# Why does the neck between two glassy silica particles grow as $(x/a)^2=\gamma t/(\eta a)$?

## Question

I want to estimate whether phosphosilicate particles in the exhaust of a doped-oxide deposition tool stay as lightly joined spheres or fuse while they pass through the hot zone of an abatement unit. For two equal spheres of radius $a$, viscosity $\eta$ and surface tension $\gamma$, the Frenkel–Eshelby law gives the neck radius $x$ at time $t$ as

$$\left(\frac{x}{a}\right)^2=\frac{\gamma t}{\eta a}.$$

I tried to derive it by equating the surface energy released to the viscous dissipation, with the glass compressed along the line of centres, and I get an extra factor $3/2$. What are the premises, which coefficient follows from them, and how do I get from the neck law to a sintering time?

## Answer

The coefficient is 1. Glass that is compressed along the line of centres has to spread sideways to keep its volume, and the sideways strain dissipates energy too. Leaving it out gives your $3/2$, as Section 6 shows. The time scale $\eta a/\gamma$ follows from the flow equations by scaling, while the form of the neck law and its coefficient rest on two further premises about the shape and the flow.

### 1. Premises

The physical problem is set by three premises.

- **P1, material.** The glass is a continuous, incompressible Newtonian liquid at uniform, constant temperature and composition, so $\eta$ and $\gamma$ are constants. Matter moves by viscous flow, with no evaporation, condensation or diffusion.
- **P2, forces.** Inertia and gravity are omitted. The surrounding gas exerts no shear stress, and its uniform pressure is taken as the zero of pressure.
- **P3, initial state.** Two spheres of radius $a$ touch at a point at $t=0$ and touch nothing else. Where they have merged there is no interface and hence no interfacial energy.

The Frenkel–Eshelby model adds two more.

- **P4, trial shape.** At each instant the body consists of two equal truncated spheres of radius $R$, joined on a flat circle of radius $x$, the neck. Each centre lies a distance $h$ from the neck plane.
- **P5, trial flow.** The dissipation is that of a uniform, axisymmetric strain rate throughout the body. The rate of shortening along the axis, $\dot\varepsilon$, is the speed at which a centre approaches the neck plane divided by the current radius:

$$\dot\varepsilon=-\frac{1}{R}\frac{dh}{dt}. \tag{1}$$

P4 and P5 are separate assumptions. A uniform strain turns a sphere into a spheroid, so the trial flow does not generate the trial shape, and the two are linked through (1). The model imposes no pointwise boundary condition. It takes as the rate of motion the nonzero rate that satisfies the overall power balance, which we derive first.

### 2. The power balance

Let $\mathbf v$ be the velocity and $p$ the pressure. By P1 the strain-rate tensor and the stress are

$$\mathsf D=\tfrac12\left(\nabla\mathbf v+\nabla\mathbf v^{\mathsf T}\right),\qquad \boldsymbol\sigma=-p\,\mathsf I+2\eta\,\mathsf D,$$

where $\mathsf I$ is the unit tensor. By P1 and P2 the flow obeys the Stokes equations, with the Young–Laplace condition on the free surface:

$$\nabla\cdot\mathbf v=0,\qquad \nabla\cdot\boldsymbol\sigma=0,\qquad \boldsymbol\sigma\cdot\mathbf n=-\gamma\kappa\,\mathbf n. \tag{2}$$

Here $\mathbf n$ is the outward normal and $\kappa$ is the sum of the principal curvatures, counted positive for a sphere. With this convention a drop of radius $R$ at rest has $\kappa=2/R$ and $p=2\gamma/R$.

Since $\boldsymbol\sigma$ is symmetric and has no divergence,

$$\nabla\cdot(\boldsymbol\sigma\cdot\mathbf v)=\boldsymbol\sigma:\mathsf D=-p\,\nabla\cdot\mathbf v+2\eta\,\mathsf D:\mathsf D=2\eta\,\mathsf D:\mathsf D,$$

where $\mathsf D:\mathsf D=\sum_{ij}D_{ij}^2$. Integrate over the volume $V$ of the body, apply the divergence theorem and insert the surface condition:

$$\int_V 2\eta\,\mathsf D:\mathsf D\,dV=\oint \mathbf v\cdot\boldsymbol\sigma\cdot\mathbf n\,dS=-\gamma\oint\kappa\,\mathbf v\cdot\mathbf n\,dS.$$

For a smooth closed surface that moves with the liquid, the formula for the first variation of area says that the last integral is the rate of change of the total area $S$. Therefore

$$-\gamma\frac{dS}{dt}=\Phi,\qquad \Phi\equiv\int_V 2\eta\,\mathsf D:\mathsf D\,dV. \tag{3}$$

The surface energy released per unit time equals the dissipated power $\Phi$. The curvature no longer appears in (3), so we can evaluate it for the shape of P4, treating the crease at the neck as the limit of a narrow rounded groove.

### 3. The time scale

Measure lengths in units of $a$, velocities in $\gamma/\eta$, stresses in $\gamma/a$ and time in

$$\tau=\frac{\eta a}{\gamma}. \tag{4}$$

In these units the stress is $-p\,\mathsf I+2\mathsf D$, the surface condition is $\boldsymbol\sigma\cdot\mathbf n=-\kappa\,\mathbf n$, the surface moves with the scaled velocity, and the initial state is two touching unit spheres. No parameter remains. A solution for one choice of $a$, $\eta$ and $\gamma$ therefore rescales into a solution for any other, and the time needed to reach a given shape is a pure number times $\tau$. This conclusion uses P1 to P3 and neither trial assumption.

The same units give the size of the terms that P2 omits. For glass of density $\rho$, the inertial force per volume is of scale $\rho(\gamma/\eta)^2/a$, the weight per volume is $\rho g$, and the viscous force per volume is of scale $\gamma/a^2$. The ratios of the first two to the third are the Reynolds and Bond numbers,

$$\mathrm{Re}=\frac{\rho\gamma a}{\eta^2},\qquad \mathrm{Bo}=\frac{\rho g a^2}{\gamma}. \tag{5}$$

P2 is the limit in which both are small, together with the ratio of gas viscosity to glass viscosity.

### 4. Geometry of the trial shape

Let $\theta$ be the angle, seen from the centre of either sphere, between the direction to the other centre and the direction to the rim of the neck. Write $c=\cos\theta$. Then

$$x=R\sin\theta,\qquad h=Rc. \tag{6}$$

Point contact is $\theta=0$, or $c=1$. At $\theta=\pi/2$, or $c=0$, the centres coincide and the body is a single sphere.

Slice one lobe into discs at axial distance $\zeta$ from its centre. The lobe runs from the neck plane at $\zeta=-h$ to its far pole at $\zeta=R$, so the two lobes have the volume

$$V=2\int_{-Rc}^{R}\pi\left(R^2-\zeta^2\right)d\zeta=\frac{2\pi}{3}R^3(1+c)^2(2-c).$$

By P1 this keeps its initial value $8\pi a^3/3$, which fixes the radius:

$$R^3(1+c)^2(2-c)=4a^3. \tag{7}$$

The free surface of each lobe covers polar angles $\psi$ from $\theta$ to $\pi$. The neck disc lies inside the glass and by P3 carries no energy. The area that counts is thus

$$S=2\int_\theta^\pi 2\pi R^2\sin\psi\,d\psi=4\pi R^2(1+c). \tag{8}$$

For a small neck put $u=1-c=\theta^2/2+O(\theta^4)$. Since $(1+c)^2(2-c)=4-3u^2+u^3$, equation (7) gives

$$\frac{R}{a}=1+\frac{u^2}{4}+O(u^3)=1+\frac{\theta^4}{16}+O(\theta^6). \tag{9}$$

The radius is therefore unchanged at order $\theta^2$. Up to relative corrections of order $\theta^2$ in $x$, and terms of order $\theta^4$ in $h$ and $S$,

$$x=a\theta,\qquad h=a\left(1-\frac{\theta^2}{2}\right),\qquad S=8\pi a^2-2\pi a^2\theta^2. \tag{10}$$

The area lost is $2\pi x^2$, one disc of radius $x$ from each particle.

### 5. Dissipation in the trial flow

Take cylindrical coordinates $(r,\varphi,z)$ with the $z$ axis through both centres and $z=0$ in the neck plane. Uniform shortening means $v_z=-\dot\varepsilon z$. Incompressibility requires

$$\frac1r\frac{\partial(rv_r)}{\partial r}=-\frac{\partial v_z}{\partial z}=\dot\varepsilon,$$

and the solution that is finite on the axis is $v_r=\dot\varepsilon r/2$. The nonzero strain rates are

$$D_{zz}=-\dot\varepsilon,\qquad D_{rr}=\frac{\partial v_r}{\partial r}=\frac{\dot\varepsilon}{2},\qquad D_{\varphi\varphi}=\frac{v_r}{r}=\frac{\dot\varepsilon}{2}.$$

The power dissipated per unit volume is then

$$2\eta\,\mathsf D:\mathsf D=2\eta\left(1+\frac14+\frac14\right)\dot\varepsilon^2=3\eta\dot\varepsilon^2. \tag{11}$$

It is the same at every point, so multiplying by $V=8\pi a^3/3$ gives

$$\Phi=8\pi\eta a^3\dot\varepsilon^2. \tag{12}$$

### 6. Early neck growth

Let a dot denote a time derivative. To leading order in $\theta$, equations (1) and (10) give

$$\dot\varepsilon=\theta\dot\theta,\qquad -\gamma\frac{dS}{dt}=4\pi\gamma a^2\,\theta\dot\theta.$$

With (12), the balance (3) becomes

$$4\pi\gamma a^2\,\theta\dot\theta=8\pi\eta a^3\left(\theta\dot\theta\right)^2.$$

Its nonzero root is $\theta\dot\theta=\gamma/(2\eta a)$. The left side of this is half the derivative of $\theta^2$, and $\theta=0$ at $t=0$, so $\theta^2=\gamma t/(\eta a)$. With $x=a\theta$,

$$\boxed{\left(\frac{x}{a}\right)^2=\frac{\gamma t}{\eta a}=\frac{t}{\tau}} \tag{13}$$

This is the Frenkel–Eshelby law. It holds under P1 to P5 for $x\ll a$, that is, for $t\ll\tau$.

The square root in $x\propto t^{1/2}$ can be read off from (10). The area lost and the approach of the centres are both proportional to $x^2$, so the energy released per unit of approach is constant. The dissipation (12) is quadratic in the approach speed with a constant coefficient. The centres therefore approach at constant speed, and $x^2$ grows linearly in time. To the same order, the shrinkage and the fractional loss of area are

$$1-\frac ha=\frac{t}{2\tau},\qquad 1-\frac{S}{8\pi a^2}=\frac{t}{4\tau}.$$

**The factor 3/2.** If you keep $D_{zz}$ and drop the two transverse components, (11) becomes $2\eta\dot\varepsilon^2$ and the dissipated power becomes $(16\pi/3)\eta a^3\dot\varepsilon^2$. The same steps then give $\theta\dot\theta=3\gamma/(4\eta a)$ and $(x/a)^2=3t/(2\tau)$. That flow has $\nabla\cdot\mathbf v=-\dot\varepsilon$, which contradicts P1. The transverse components supply one third of the dissipation in (11), and restoring them turns the coefficient $3/2$ into 1.

### 7. From the neck law to a sintering time

Setting $x=a$ in (13) gives $t=\tau$, but this lies outside the range $x\ll a$ in which (13) was derived. We can instead keep P1 to P5 and drop the small-angle expansion. Logarithmic differentiation of (7) gives

$$\frac{1}{R}\frac{dR}{dc}=-\frac{2}{3(1+c)}+\frac{1}{3(2-c)}=-\frac{1-c}{(1+c)(2-c)}. \tag{14}$$

Using this in (8) and (6),

$$\frac{dS}{dc}=4\pi R^2\left[1-\frac{2(1-c)}{2-c}\right]=\frac{4\pi R^2c}{2-c},$$

$$\frac{dh}{dc}=R\left[1-\frac{c(1-c)}{(1+c)(2-c)}\right]=\frac{2R}{(1+c)(2-c)}.$$

By (1) the strain rate is $\dot\varepsilon=-2\dot c/[(1+c)(2-c)]$, and the balance (3) reads

$$-\frac{4\pi\gamma R^2c}{2-c}\,\dot c=\frac{32\pi\eta a^3}{(1+c)^2(2-c)^2}\,\dot c^{\,2}.$$

Take the nonzero root and replace $(1+c)^2(2-c)$ by $4a^3/R^3$, according to (7):

$$\dot c=-\frac{\gamma R^2c\,(1+c)^2(2-c)}{8\eta a^3}=-\frac{\gamma c}{2\eta R}. \tag{15}$$

Separating the variables, with $c=1$ at $t=0$, gives the time and the neck radius in terms of $c$:

$$\frac{t}{\tau}=2\int_c^1\frac{R(c')}{a}\,\frac{dc'}{c'},\qquad \frac xa=\frac{R(c)}{a}\sqrt{1-c^2},\qquad \frac{R(c)}{a}=\left[\frac{4}{(1+c)^2(2-c)}\right]^{1/3}. \tag{16}$$

**The next term of the early law.** With (9), equation (16) expands to $t/\tau=2u+u^2+O(u^3)$ and $(x/a)^2=2u-u^2+O(u^3)$. Eliminating $u$,

$$\left(\frac xa\right)^2=\frac t\tau-\frac12\left(\frac t\tau\right)^2+O\!\left(\frac{t^3}{\tau^3}\right). \tag{17}$$

This recovers (13) and shows that, within the model, its leading relative correction is $-t/(2\tau)$.

**Bounds on the time.** By (14), $R$ rises monotonically from $a$ to $2^{1/3}a$ as $c$ falls from 1 to 0. Putting these two extremes into the integral gives

$$2\ln\frac1c\le\frac t\tau\le 2^{4/3}\ln\frac1c.$$

The single sphere at $c=0$ is thus approached asymptotically, and a sintering time needs a stated threshold. Both factors of $x$ in (16) grow as $c$ falls, so each neck radius below $2^{1/3}a$ is reached once. Solving for $c$ and evaluating the integral gives:

| $x/a$ | $c$ | $t/\tau$ from (13) | $t/\tau$ from (16) |
|---|---|---|---|
| 1/10 | 0.9950 | 1/100 | 0.01005 |
| 1/4 | 0.9683 | 1/16 | 0.0645 |
| 1/2 | 0.8672 | 1/4 | 0.285 |
| 1 | 0.3918 | 1 | 1.94 |

Define the sintering time $t_s$ as the time at which the neck radius equals the initial particle radius, and $t_{1/2}$ as the time at which it is half that radius. Then

$$\boxed{t_s=k_s\,\frac{\eta a}{\gamma}},\qquad t_{1/2}=k_{1/2}\,\frac{\eta a}{\gamma}, \tag{18}$$

with $k_s$ = 1.94 and $k_{1/2}$ = 0.285. These two numbers belong to the model P1 to P5, while the proportionality to $\eta a/\gamma$ was established in Section 3 from P1 to P3.

Compared with the full result (16), the Frenkel–Eshelby law (13) underestimates the time needed to reach a given neck radius, as the plot of $t/\tau$ against $x/a$ shows. The two curves agree for a small neck and then separate. The full model takes 1.14 times as long as (13) to reach $x=a/2$ and 1.94 times as long to reach $x=a$, the points where its curve crosses the lines marking $t_{1/2}$ and $t_s$.

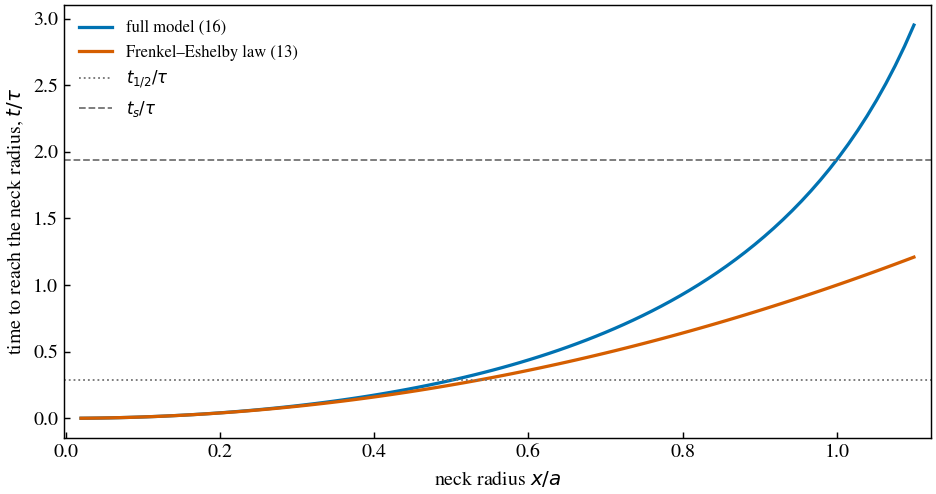

### 8. Illustration: a phosphosilicate pair in the hot zone

Take two particles of radius $a$ = 20 nm that enter the hot zone in point contact and spend $t_r$ = 0.1 s there at a fixed temperature $T$. Represent the phosphosilicate by a model glass with an assumed surface tension $\gamma$ = 0.25 J/m², independent of temperature, and an assumed density of 2200 kg/m³. Let its viscosity follow the assumed Arrhenius law

$$\eta(T)=\eta_0\exp\left[\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right], \tag{19}$$

where $k_B$ is Boltzmann's constant. The assumed parameters are $\eta_0$ = 10⁷ Pa s at $T_0$ = 1200 K and $E$ = 3 eV. The phosphorus content enters through these assumed values, so the results below are those of the model glass.

Equations (19), (4) and (18) give:

| $T$ (K) | $\eta$ (Pa s) | $\tau$ (s) | $t_{1/2}$ (s) | $t_s$ (s) |
|---|---|---|---|---|
| 1100 | 1.40 × 10⁸ | 11.2 | 3.19 | 21.7 |
| 1200 | 1.00 × 10⁷ | 0.800 | 0.228 | 1.55 |
| 1300 | 1.07 × 10⁶ | 0.0859 | 0.0245 | 0.167 |
| 1400 | 1.59 × 10⁵ | 0.0127 | 0.00362 | 0.0246 |

To check P2, use the lowest viscosity in the table and $g$ = 9.8 m/s². Equation (5) gives Re = 4.4 × 10⁻¹⁶ and Bo = 3.4 × 10⁻¹¹. For an assumed gas viscosity of 5 × 10⁻⁵ Pa s, the ratio of gas viscosity to glass viscosity is 3.2 × 10⁻¹⁰. All three numbers are far below one.

At 1200 K the residence time is $t_r/\tau$ = 0.125 in scaled units. The Frenkel–Eshelby law (13) gives $x/a$ = 0.354, a neck radius of 7.07 nm. Including the second term of (17) lowers this to 6.85 nm.

The temperature at which a chosen neck size is just reached follows from setting $k\,\eta(T)a/\gamma=t_r$, with $k$ equal to $k_{1/2}$ or $k_s$, and solving (19) for $T$:

$$\frac1T=\frac1{T_0}+\frac{k_B}{E}\ln\frac{\gamma t_r}{k\,\eta_0a}.$$

This gives 1235 K for $x=a/2$ and 1325 K for $x=a$. Below 1235 K the model pair leaves the hot zone as two lobes joined by a neck of radius less than $a/2$. Above 1325 K it leaves sintered, with a neck radius larger than the radius of the original particles.